# Copper pads with a residual oxide film: which change lowers the interface resistance?

**Question.** Two dies meet at copper pads on a square lattice of pitch $p=$ 400 nm, and a residual oxide film sits between the facing pads. I change one condition at a time: the film, the pitch, or the conductivity beside the bond. Does the area resistance rise or fall, and by what factor?

## Model and conventions

- Conduction is steady and follows Fourier's law. Both dies are half-spaces of conductivity $k$.
- Each pad is a thin disc of radius $a$, so conductive that each of its two faces is isothermal. The area fraction is $f=\pi a^2/p^2$.
- Outside the pads no heat crosses the bond plane.
- The film has area resistance $R_K$, its boundaries included.
- The area resistance $R$ is the temperature step between the two planar profiles, extrapolated to the bond plane, divided by the mean heat flux.
- Pads are sparse: at first I let each pad spread its heat as if it were alone.

My model values are assumed: $f=$ 0.02, $R_K=$ 5 × 10⁻⁹ m² K/W and $k=$ 5 W/(m K). The pad radius is then 31.9 nm. The numbers below belong to this model stack.

## The result I need

A point source $Q$ on the insulated surface of a half-space raises the surface temperature at distance $d$ by $Q/(2\pi k d)$. For a disc I try the flux density

$$q(r)=\frac{Q}{2\pi a\sqrt{a^2-r^2}},$$

which integrates to $Q$. To find the temperature at a point of the disc, I use polar coordinates centred on that point. The area element $|s|\,ds\,d\varphi$ cancels the $1/|s|$ of the source field. Along a chord with ends $s_1$ and $s_2$, $a^2-r^2=(s-s_1)(s_2-s)$, and

$$\int_{s_1}^{s_2}\frac{ds}{\sqrt{(s-s_1)(s_2-s)}}=\pi .$$

This does not depend on the chord. Integrating over $\varphi$ from $0$ to $\pi$ gives the same temperature everywhere on the disc:

$$T=\frac{1}{2\pi k}\,\frac{Q}{2\pi a}\,\pi^2=\frac{Q}{4ka}.$$

So the trial flux is the right one for an isothermal disc, and the spreading resistance is $1/(4ka)$ per side. The film adds $R_K/(\pi a^2)$ in series. One pad serves an area $p^2$, hence

$$R=p^2\left(\frac{R_K}{\pi a^2}+\frac{1}{2ka}\right)=\frac{R_K}{f}+\frac{p}{2k}\sqrt{\frac{\pi}{f}} .$$

The two terms are equal at the crossover pitch

$$p_c=\frac{2kR_K}{\sqrt{\pi f}},\qquad R=\frac{R_K}{f}(1+s),\qquad s=\frac{p}{p_c}.$$

At fixed $f$, shrinking the pitch towards zero removes the spreading term and leaves the film term. The fraction of $R$ still to be gained is therefore $s/(1+s)$. At $p_c$ itself this is one half, so the crossover marks equal shares and not yet the end of the gain. To have at most one tenth left, I need $p\le p_c/9$.

The area resistance $R$ and its two terms are plotted against the pitch, with $f=$ 0.02, $R_K=$ 5 × 10⁻⁹ m² K/W and $k=$ 5 W/(m K) held fixed. The terms cross at $p_c$: well below it $R$ levels off at the film term, and well above it $R$ approaches the spreading term. My stack lies above the crossover, but still in the bend between the two limits.

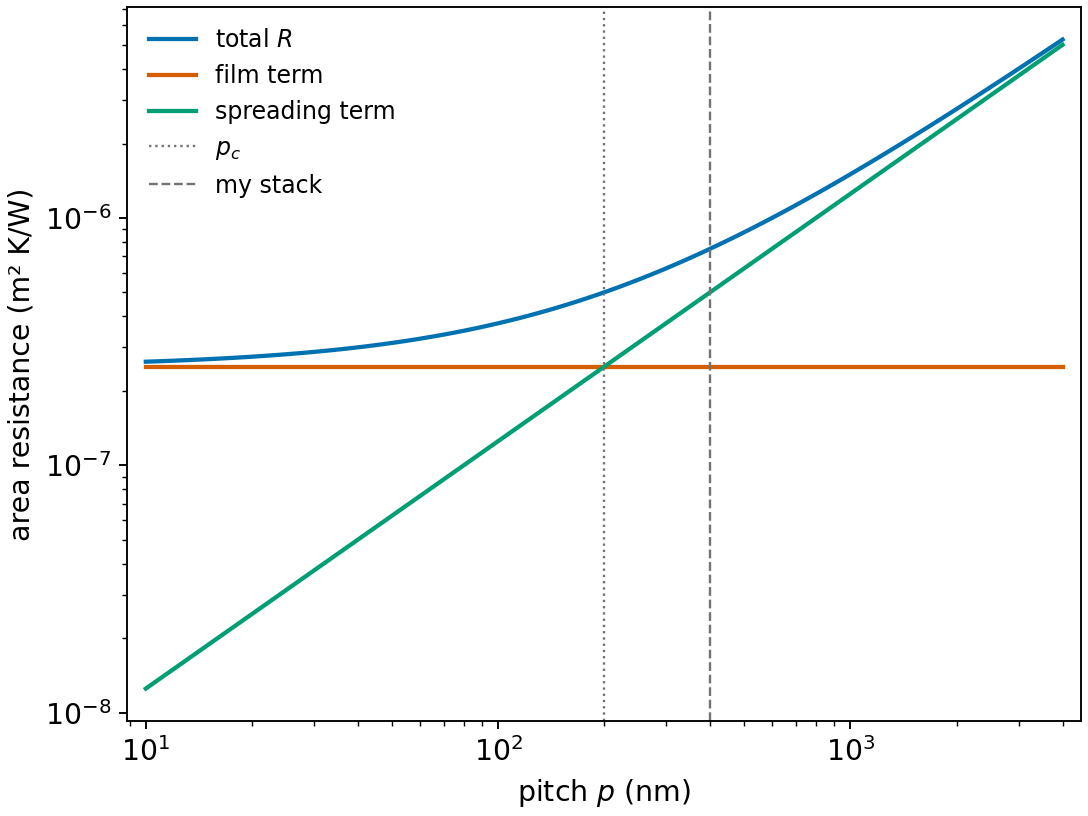

For my stack, $p_c=$ 199 nm. The film contributes 2.50 × 10⁻⁷ m² K/W and spreading contributes 5.01 × 10⁻⁷ m² K/W, together 7.51 × 10⁻⁷ m² K/W. At a mean flux of 100 W/cm² the temperature step is 0.751 K.

## Prediction by reasoning

I have $s=$ 2.01, close to 2. One third of the resistance is film and two thirds are spreading. That is enough to predict each factor before I calculate.

**1. A dirtier film, $R_K$ four times as large.** $R$ rises. One third becomes four thirds and the spreading part stays: factor 2.

**2. Half the pitch, same area fraction.** The pads shrink with the pitch. The total pad area per die area is unchanged, so the film term stays. The spreading term halves: factor 2/3.

**3. Half the pitch, same pad radius.** Now $f$ becomes $4f$. Each pad keeps its own resistance, film and spreading alike, and four times as many work in parallel: factor 1/4. The crossover pitch does not limit this gain, because it compares pitches at fixed $f$.

**4. Twice the conductivity on both sides.** The spreading term halves and the film does not notice: factor 2/3, as in change 2. The formula contains $p$ and $k$ at fixed $f$ through $p/k$ alone.

**5. Twice the conductivity on one side.** The two spreading resistances are $1/(4ka)$ and $1/(8ka)$. Their sum is three quarters of the old one: factor $1/3+(3/4)(2/3)=5/6$.

**6. Half the pitch at fixed area fraction, after the film has become dirtier as in change 1.** The crossover pitch has grown fourfold, and $s$ has dropped to about 1/2. Spreading is now one third of the total, and halving it gives factor 5/6, counted from the dirty state. The same step in pitch that removed a third of the resistance now removes a sixth.

## A check on "sparse"

The neighbours of a pad also warm it, but the planar reference profile already contains their average effect. What enters $R$ is the difference between a lattice of point sources and a uniform sheet of the same mean flux. I evaluate it at the pad centre and take it as constant across the pad. With lengths in units of $p$, and with the pad's own source left out of the sum,

$$\sum_{\mathbf n\ne0}\frac1n-\int\frac{d^2r}{r}=-M,$$

where sum and integral are taken together over growing squares made of whole cells.

To evaluate $M$, I split $1/r$ into $\mathrm{erfc}(\sqrt\pi r)/r$ and $\mathrm{erf}(\sqrt\pi r)/r$. Poisson summation turns the smooth second part, without its mean, into another sum of $\mathrm{erfc}(\sqrt\pi n)/n$. The smooth part at the origin must be subtracted, which costs 2. The integral of the short-range part over the sheet costs another 2. Thus

$$M=4-2\sum_{\mathbf n\neq0}\frac{\mathrm{erfc}(\sqrt\pi\,n)}{n},$$

which gives $M=$ 3.9003. Each side's resistance per pad falls from $1/(4ka)$ to $1/(4ka)-M/(2\pi kp)$, so

$$R=\frac{R_K}{f}+\frac{p}{2k}\sqrt{\frac{\pi}{f}}\;\eta(f),\qquad \eta(f)=1-\frac{2M\sqrt f}{\pi^{3/2}} .$$

Here $\eta=$ 0.802, and after change 3 it is 0.604. The crossover pitch moves up to $p_c/\eta=$ 249 nm, still below the actual pitch.

## Prediction by calculation

Each entry is the new $R$ divided by the old $R$. In row 6 the old state is the one with the dirty film.

| Change | By reasoning, $s=2$ | Sparse formula | With neighbours |
|---|---|---|---|
| 1. $R_K$ four times as large | 2 | 2.00 | 2.15 |
| 2. Half the pitch, same $f$ | 2/3 | 0.666 | 0.692 |
| 3. Half the pitch, same $a$ | 1/4 | 0.250 | 0.212 |
| 4. Twice $k$, both sides | 2/3 | 0.666 | 0.692 |
| 5. Twice $k$, one side | 5/6 | 0.833 | 0.846 |
| 6. Half the pitch, same $f$, dirty film | 5/6 | 0.833 | 0.857 |

The neighbours leave every sign as predicted. They lower the spreading share, so the film matters more (row 1), while pitch at fixed $f$ and conductivity matter less (rows 2, 4, 5 and 6). Row 3 moves the other way: its factor falls below 1/4, because the denser lattice has the smaller $\eta$.

## One more change: pads that no longer level their temperature

Suppose the pad metal loses its lateral conduction, so that the pad faces need not be isothermal. What happens to $R$? I return to isolated pads.

**Sign.** Removing a perfect conductor from a linear, steady conduction problem cannot lower its resistance. This is Rayleigh's monotonicity law. So $R$ does not fall.

**Size.** By Thomson's principle, any trial flux with the right total gives an upper bound on the resistance. I choose a uniform flux $q$ through the pad. The film term is then still $R_K/f$. For the spreading term I use the chords again: at distance $\rho$ from the centre, the surface temperature is $q/(2\pi k)$ times the chord length integrated over $\varphi$ from $0$ to $\pi$,

$$T(\rho)=\frac{q}{2\pi k}\int_0^{\pi}2\sqrt{a^2-\rho^2\sin^2\varphi}\;d\varphi .$$

Its mean over the disc is $8qa/(3\pi k)$. With $Q=\pi a^2q$, the bound per side is $8/(3\pi^2ka)$, which is $32/(3\pi^2)$ times the isothermal value. Therefore

$$1\le\frac{R_{\text{new}}}{R}\le1+\left(\frac{32}{3\pi^2}-1\right)\frac{s}{1+s}.$$

For my stack the rise is at most 5.4 percent. That is less than the effect of any change in the table.

## What I take from it

At this pitch, with this film, the strongest of the tabulated reductions is to add pads of unchanged radius. If the area fraction is fixed, a finer pitch and a better conductor beside the bond are interchangeable, and both lose force as the film gets worse. The number to look at first is $s=p\sqrt{\pi f}/(2kR_K)$: for $s$ above $1/\eta$ the larger share lies in spreading, for $s$ below $1/\eta$ it lies in the film.